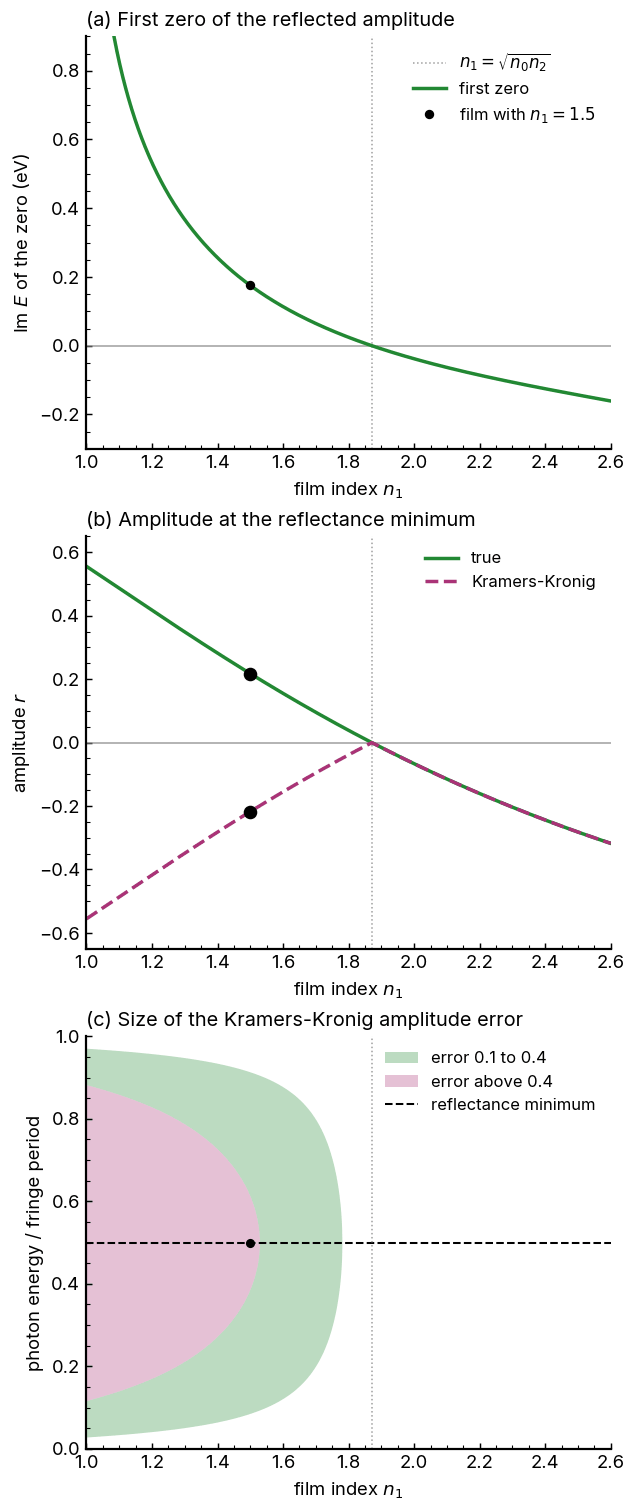

**Exercise.** A lossless film in air lies on a substrate of higher index. All indices are real and constant. The Kramers-Kronig formula takes the noise-free normal-incidence reflectance at all frequencies and returns the phase, assuming that the reflected amplitude $r$ has no zeros in the upper half of the complex energy plane. Call the result good enough if the complex amplitude is wrong by at most 0.1.

1. For which film indices $n_1$ is the formula good enough at every photon energy? Check your limit with panel (b).
2. The marked film is 260 nm thick. Which energies in its first fringe period are usable?
3. How does the range in part 1 change if you need the sign of $r$ at the reflectance minimum?

**Solution.**

1. In panel (c), the shaded region reaches furthest right on the dashed line, so the reflectance minimum sets the limit: $n_1\gtrsim1.78$. In panel (b), the vertical gap between the two curves at this index is about 0.1, as required. Beyond the dotted line the gap is zero. Panel (a) shows why: the first zero has moved below the real axis, and the others move with it, so the formula's assumption holds.

2. The fringe period is
$$\frac{hc}{2n_1d}=\frac{1240\ \text{eV nm}}{2(1.5)(260\ \text{nm})}=1.59\ \text{eV}.$$
Follow $n_1=1.5$ vertically in panel (c). The line is unshaded below about 0.09 and above about 0.91 of a period. The usable energies are therefore 0 to 0.14 eV and 1.45 to 1.59 eV, only some 18% of the fringe. At both ends of the period the round-trip phase is a multiple of $2\pi$, and $r$ equals that of the bare substrate, whatever the film index.

3. The limit moves up to the dotted line, $n_1>\sqrt{n_0n_2}\approx1.87$, where $n_0$ and $n_2$ are the indices of air and substrate. Between the two limits the amplitude error is small only because $r$ itself is small at the minimum; the phase there is still wrong by 180°.